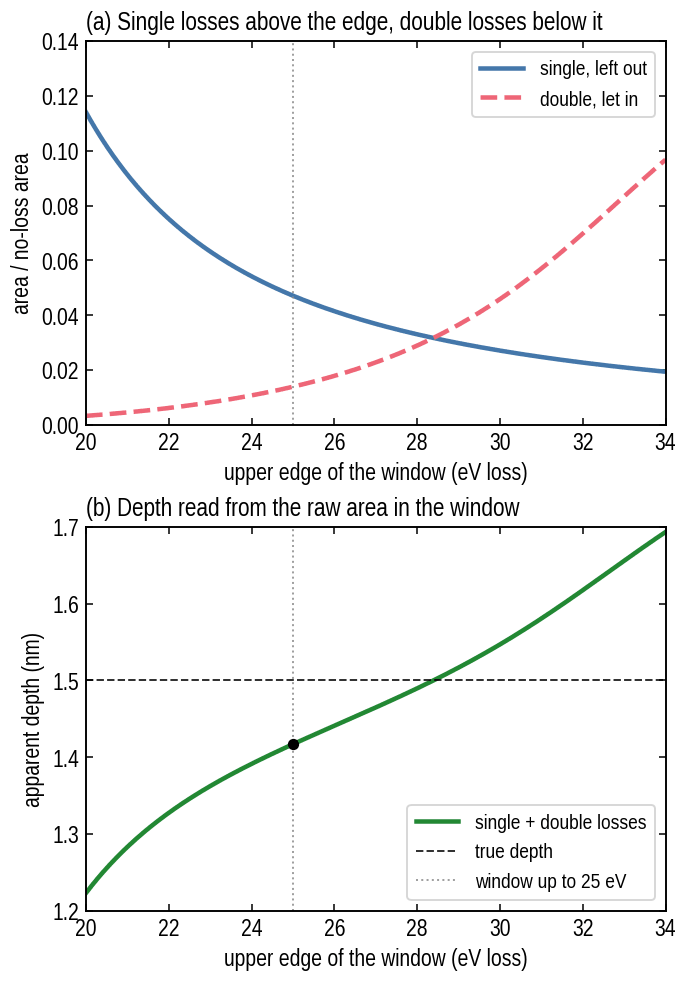

The green curve does reach the true depth, but that doesn't mean the window there contains only single losses. It means that two errors have cancelled, and the cancellation won't carry over to your next measurement.

Go to the edge where green meets the dashed line in (b), then look straight up to (a). Neither curve is near zero. They cross at a height of about 0.032. The complete single-loss area is 0.600 of the no-loss area, so your window holds

$$
0.600-0.032+0.032=0.600 .
$$

The total is right, but about 5% of what you counted is double losses, standing in for single losses beyond the edge.

**Why the edge can't be kept as a calibration**

Let $x$ be the path length in the cap divided by the inelastic mean free path $\lambda$. For independent losses, the single-loss area relative to the no-loss peak is $x$, and the double-loss area is $x^2/2$. The blue curve therefore scales with $x$, the salmon one with $x^2$. Change the path and they no longer cross at the same edge.

You can test this without changing the sample. The figure is a model of a thin marker under silicon, with $\lambda=2.5$ nm, one assumed loss shape, straight paths, and intrinsic and surface losses excluded. It is drawn for normal emission, where $x=0.6$. Collect at 60° from the normal instead: the path doubles, and $x=1.2$. At the edge you chose,

- the single losses left out double, to 0.064;
- the double losses let in quadruple, to 0.128.

The measured ratio becomes $1.2-0.064+0.128=1.264$. Converting it to depth with the cosine of the emission angle gives

$$
d=1.264\times2.5\ \text{nm}\times\cos60^\circ=1.58\ \text{nm}.
$$

The same marker has apparently sunk by 0.08 nm because you turned the sample. Triple losses, which aren't drawn, would push the reading slightly deeper still.

You can also find the new balancing edge from (a). With blue doubled and salmon quadrupled, they balance where the *drawn* salmon curve is half as high as the blue one. That is about 2 eV to the left of the present crossing. A deeper marker at normal emission moves the balance the same way; a shallower one moves it to the right. To pick the correct edge, you would already need to know the $x$ you are trying to measure.

**Would a lower edge be safer?**

It would be purer, but not more accurate here. At the dotted line, salmon is well below its value at the crossing, yet the black dot in (b) lies below the true depth. Cutting out double losses has also cut off more of the single-loss tail. The two distributions overlap, so no single cut can keep all of one and reject all of the other.

**What to do instead**

Use the way multiple losses are built from single ones. Take the spectrum including its no-loss peak, Fourier transform it over energy loss, and divide by the transform of the no-loss peak alone. For independent losses, the logarithm of that quotient is

$$
\ln\frac{\hat S}{\hat S_0}=x\hat K,
$$

where $\hat S$ and $\hat S_0$ are the two transforms and $\hat K$ is the transform of the unit-area single-loss distribution. Transform back, and the area is $x$: the doubles and higher orders have been removed, while the single-loss tail has been kept.

This needs the loss tail measured well past your present window, with the background and intrinsic losses dealt with first. Watch the noise where $\hat S_0$ is small. Then repeat the analysis at a second emission angle: within this straight-path model, both angles should return the same depth.